# Probability that a DRAM latch remains unresolved

A DRAM sense amplifier is a latch of two cross-coupled inverters that amplifies the small voltage difference left on a bit-line pair by the cell. The closer the starting difference lies to the latch's balance point, the longer the latch takes to reach a decision level. We derive the probability that it has not reached this level after a regeneration time $t$, for a starting difference with a Gaussian distribution.

## The latch model

Let $u_1$ and $u_2$ be the voltages of the two latch nodes, measured from the operating point at which a perfectly matched latch is balanced. Regeneration starts at $t=0$. The circuit premises are as follows.

1. Each node has the same capacitance $C$ to ground.
2. Each inverter is linear, with transconductance $g_m$ and output conductance $g_o$, where $g_m>g_o\ge 0$. The values of $C$, $g_m$ and $g_o$ are constant in time and the same for every latch.
3. Mismatch between the inverters is represented by constant currents $i_1$ and $i_2$ flowing into the nodes. No noise current acts after $t=0$.

Each node is driven by the inverter whose input is the other node. Kirchhoff's current law therefore gives

$$
C\frac{du_1}{dt}=-g_m u_2-g_o u_1+i_1,\qquad
C\frac{du_2}{dt}=-g_m u_1-g_o u_2+i_2 .
\tag{1}
$$

Subtracting the second equation from the first leaves a closed equation for $v=u_1-u_2$:

$$
C\frac{dv}{dt}=(g_m-g_o)\,v+i_1-i_2 .
\tag{2}
$$

The right side vanishes at the offset voltage $v_{\mathrm{os}}=-(i_1-i_2)/(g_m-g_o)$, which is the balance point of the mismatched latch. We measure the difference from this point and write $x=v-v_{\mathrm{os}}$. Since $v_{\mathrm{os}}$ is constant, Eq. (2) becomes $dx/dt=x/\tau$, with the solution

$$
x(t)=X\,e^{t/\tau},\qquad \tau=\frac{C}{g_m-g_o},\qquad X=v(0)-v_{\mathrm{os}} .
\tag{3}
$$

We call $\tau$ the regeneration time constant and $X$ the effective input. Two further premises fix the statistics of $X$ and the meaning of a decision.

4. The initial difference is $v(0)=V_s+n$, where $V_s$ is the signal from the cell and $n$ is the noise sampled at $t=0$. Over the ensemble of latches and reads, $n$ and $v_{\mathrm{os}}$ are independent Gaussian variables with zero mean and standard deviations $\sigma_n$ and $\sigma_{\mathrm{os}}$.
5. The latch is resolved once $|x|$ reaches a decision level $V_L>0$. Equations (1) hold up to that moment, and afterwards the latch keeps the sign it has reached.

A difference of independent Gaussian variables is Gaussian, and their variances add. The effective input $X=V_s+n-v_{\mathrm{os}}$ thus has the density

$$
p(X)=\frac{1}{\sigma\sqrt{2\pi}}\exp\!\left[-\frac{(X-V_s)^2}{2\sigma^2}\right],
\qquad \sigma^2=\sigma_n^2+\sigma_{\mathrm{os}}^2 .
\tag{4}
$$

Exchanging the labels of the nodes reverses the sign of $V_s$ and leaves $|x|$ unchanged, so we take $V_s\ge 0$ without loss of generality.

## The window of unresolved inputs

By Eq. (3), $|x|$ grows monotonically for any $X\ne0$. An input with $0<|X|<V_L$ reaches the decision level at the time

$$
T=\tau\ln\frac{V_L}{|X|} .
\tag{5}
$$

The latch is unresolved at time $t$ if and only if $|X|e^{t/\tau}<V_L$, that is, if $X$ lies in the window

$$
-\delta<X<\delta,\qquad \delta(t)=V_L\,e^{-t/\tau} .
\tag{6}
$$

The probability $P_u(t)$ of an unresolved latch is the integral of $p(X)$ over this shrinking window. To evaluate it, introduce the standard normal density and its upper tail,

$$
\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}},\qquad
Q(y)=\int_y^\infty\varphi(y')\,dy'=\frac12\operatorname{erfc}\frac{y}{\sqrt2},
$$

and the dimensionless quantities

$$
z=\frac{V_s}{\sigma},\qquad a=\frac{\delta}{\sigma},\qquad b=az=\frac{\delta V_s}{\sigma^2} .
\tag{7}
$$

Substituting $y=X/\sigma$ and using the evenness of $\varphi$, we obtain

$$
P_u(t)=\int_{-a}^{a}\varphi(y-z)\,dy=Q(z-a)-Q(z+a).
\tag{8}
$$

Under premises 1 to 5 this holds for every $t\ge0$.

## The narrow-window limit

Expanding the square in the exponent separates the density at the centre of the window from its variation across the window:

$$
\varphi(y-z)=\varphi(z)\,e^{zy}\,e^{-y^2/2}.
$$

In Eq. (8) we pair each point $y>0$ with $-y$, so that $e^{zy}+e^{-zy}=2\cosh zy$, and then put $y=as$. The result is

$$
P_u=2a\,\varphi(z)\,\rho,\qquad
\rho=\int_0^1\cosh(bs)\,e^{-a^2s^2/2}\,ds .
\tag{9}
$$

The factor $2a\varphi(z)$ equals $2\delta\,p(0)$, the width of the window times the density at its centre. The factor $\rho$ contains the whole correction to this product.

On $0\le s\le1$ the Gaussian factor in $\rho$ lies between $e^{-a^2/2}$ and $1$. The hyperbolic cosine is positive and integrates to $(\sinh b)/b$, which is read as $1$ at $b=0$. Hence

$$
e^{-a^2/2}\,\frac{\sinh b}{b}\;\le\;\rho\;\le\;\frac{\sinh b}{b} .
\tag{10}
$$

Both bounds tend to $1$ as $a$ and $b$ tend to zero. The leading correction follows by expanding the integrand as $1+(b^2-a^2)s^2/2+\dots$ and integrating term by term:

$$
\rho=1+\frac{b^2-a^2}{6}+\dots,
\tag{11}
$$

where the omitted terms are of fourth and higher order in $a$ and $b$. There is no first-order term, because the linear variation of the density cancels between the two halves of the window.

Setting $\rho=1$ in Eq. (9) and restoring the physical variables gives the result, which we denote by $P_0$:

$$
\boxed{\,P_u(t)\simeq P_0(t)=\frac{2V_L}{\sigma\sqrt{2\pi}}\,
\exp\!\left(-\frac{V_s^2}{2\sigma^2}\right)e^{-t/\tau}\,}
\tag{12}
$$

Its conditions $a\ll1$ and $b\ll1$ read

$$
V_L e^{-t/\tau}\ll\sigma
\qquad\text{and}\qquad
V_L e^{-t/\tau}\ll\frac{\sigma^2}{V_s} .
\tag{13}
$$

The first condition makes the window narrow compared with the distribution. The second makes it narrow compared with the voltage scale of the slope at its centre, since $d\ln p/dX=V_s/\sigma^2$ at $X=0$. For $V_s>\sigma$ the second condition is the stricter one, and for $V_s=0$ it is absent. It cannot be dropped in general: however small $a$ is, the lower bound in Eq. (10) grows without limit as $b$ increases.

The conditions can be turned into a time. For a chosen tolerance $\varepsilon>0$, both $a$ and $b$ are at most $\varepsilon$ when

$$
t\ge t_\varepsilon=\tau\ln\!\left[\frac{V_L}{\varepsilon\sigma}\max(1,z)\right].
\tag{14}
$$

Because $(\sinh b)/b$ increases from $1$ with $b$, Eq. (10) then guarantees $e^{-\varepsilon^2/2}\le P_u/P_0\le(\sinh\varepsilon)/\varepsilon$.

## Time needed for a target probability

Write Eq. (12) as $P_0=Ae^{-t/\tau}$, with $A=2V_L\varphi(z)/\sigma$. Solving $P_0=P_*$ for a target probability $P_*$ gives

$$
t_*=\tau\ln\frac{A}{P_*}
=\tau\left[\ln\frac{2V_L}{\sigma\sqrt{2\pi}\,P_*}-\frac{V_s^2}{2\sigma^2}\right],
\tag{15}
$$

provided that conditions (13) hold at $t_*$. In this range each further factor of ten in probability costs a time $\tau\ln10$. The signal, the spread and the decision level set the prefactor $A$, while the decay rate $1/\tau$ is independent of all three.

## Unresolved and wrong decisions

Let $V_s>0$, so that the correct outcome is $x>0$. Equation (3) preserves the sign of $X$. A latch with $X<0$ therefore ends in the wrong state, and this has probability $Q(z)$. A read at time $t$ fails if the latch is either unresolved or resolved wrongly, which together mean $X<\delta$. The failure probability is

$$
P_f(t)=Q(z-a)=Q(z)+P_+,
\tag{16}
$$

where $P_+$ is the probability of $0<X<\delta$.

By Eq. (4), $p(X)/p(-X)=\exp(2V_sX/\sigma^2)$, which lies between $1$ and $e^{2b}$ for $0<X<\delta$. The ratio of the probabilities of the positive and negative halves of the window lies between the same limits. These two probabilities add up to $P_u$, so

$$
\frac{P_u}{2}\le P_+\le\frac{P_u}{1+e^{-2b}} .
\tag{17}
$$

Under conditions (13), it follows that $P_f\simeq Q(z)+P_0/2$. The factor $1/2$ arises because the negative half of the window is already counted in $Q(z)$. Waiting longer removes the second term and leaves the first unchanged.

## Numerical illustration

Consider a model of a slow latch at low supply, with $\tau$ = 1 ns. We assume a supply of 0.8 V and a decision level of one quarter of it, $V_L$ = 200 mV. We also assume a signal $V_s$ = 50 mV, a noise deviation $\sigma_n$ = 6 mV and an offset deviation $\sigma_{\mathrm{os}}$ = 8 mV. All the results below belong to this model.

These values give $\sigma$ = 10 mV, $z$ = 5 and $\sigma^2/V_s$ = 2 mV, so the second of conditions (13) is the stricter. The prefactor is $A$ = 5.95 × 10⁻⁵. The table compares Eq. (8) with Eq. (12).

| $t$ (ns) | $a$ | $b$ | $P_u$, Eq. (8) | $P_0$, Eq. (12) | $\rho=P_u/P_0$ |
|---|---|---|---|---|---|
| 2 | 2.71 | 13.5 | 0.0109 | 8.05 × 10⁻⁶ | 1360 |
| 4 | 0.366 | 1.83 | 1.76 × 10⁻⁶ | 1.09 × 10⁻⁶ | 1.61 |
| 6 | 0.0496 | 0.248 | 1.49 × 10⁻⁷ | 1.47 × 10⁻⁷ | 1.0099 |
| 8 | 0.00671 | 0.0335 | 2.00 × 10⁻⁸ | 1.99 × 10⁻⁸ | 1.0002 |
| 10 | 9.08 × 10⁻⁴ | 0.00454 | 2.70 × 10⁻⁹ | 2.70 × 10⁻⁹ | 1.0000 |

In the first row both $a$ and $b$ exceed $1$, and Eq. (12) is too small by a factor of more than a thousand. In the second row the half-width $\delta$ is already below $\sigma$, but $b$ still exceeds $1$, and $P_u$ is 1.61 times $P_0$. For a tolerance $\varepsilon$ = 0.1, Eq. (14) gives $t_\varepsilon$ = 6.91 ns. From then on $P_u/P_0$ lies between 0.9950 and 1.0017.

An input equal to the mean signal resolves in 1.39 ns, by Eq. (5). To bring the unresolved probability down to $P_*$ = 1.0 × 10⁻⁹, Eq. (15) requires $t_*$ = 11.0 ns, which is 7.9 times as long. At that time $a$ = 3.36 × 10⁻⁴ and $b$ = 0.00168, so both conditions (13) are met. Each further factor of ten costs 2.30 ns. The probability of a wrong sign is $Q(z)$ = 2.87 × 10⁻⁷, and at $t_*$ the total failure probability of Eq. (16) exceeds this floor by 0.17 percent of its value.

The probability of an unresolved latch is plotted against the regeneration time for $\tau$ = 1 ns, $V_L$ = 200 mV, $V_s$ = 50 mV and $\sigma$ = 10 mV. The exact $P_u$ starts near $1$, far above $P_0$, then falls steeply and merges with the straight line of Eq. (12), so that the two cannot be told apart beyond $t_\varepsilon$ = 6.91 ns. It passes below the wrong-sign probability $Q(z)$ well before it reaches the target $P_*$ at $t_*$ = 11.0 ns.

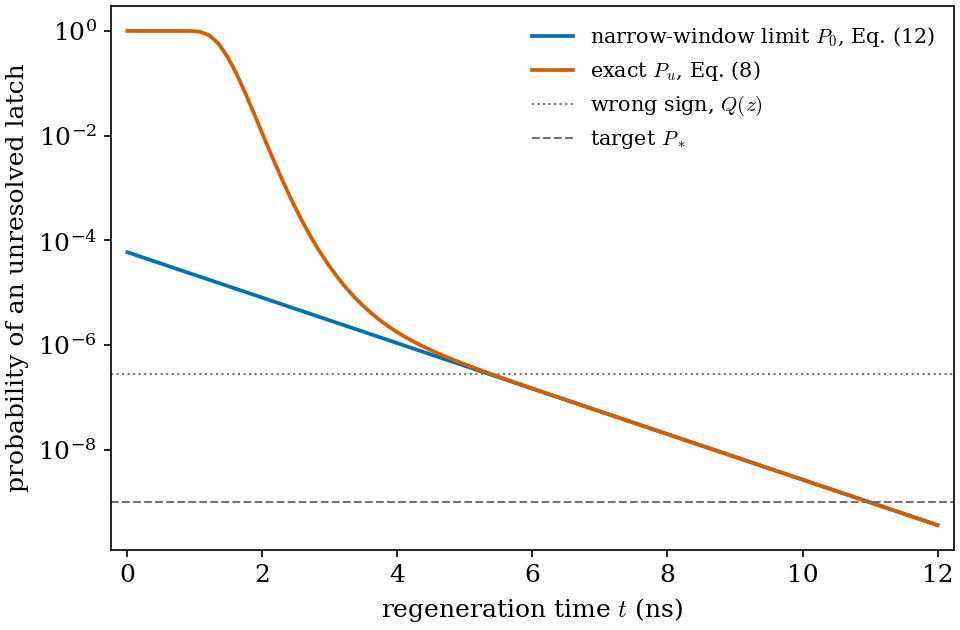

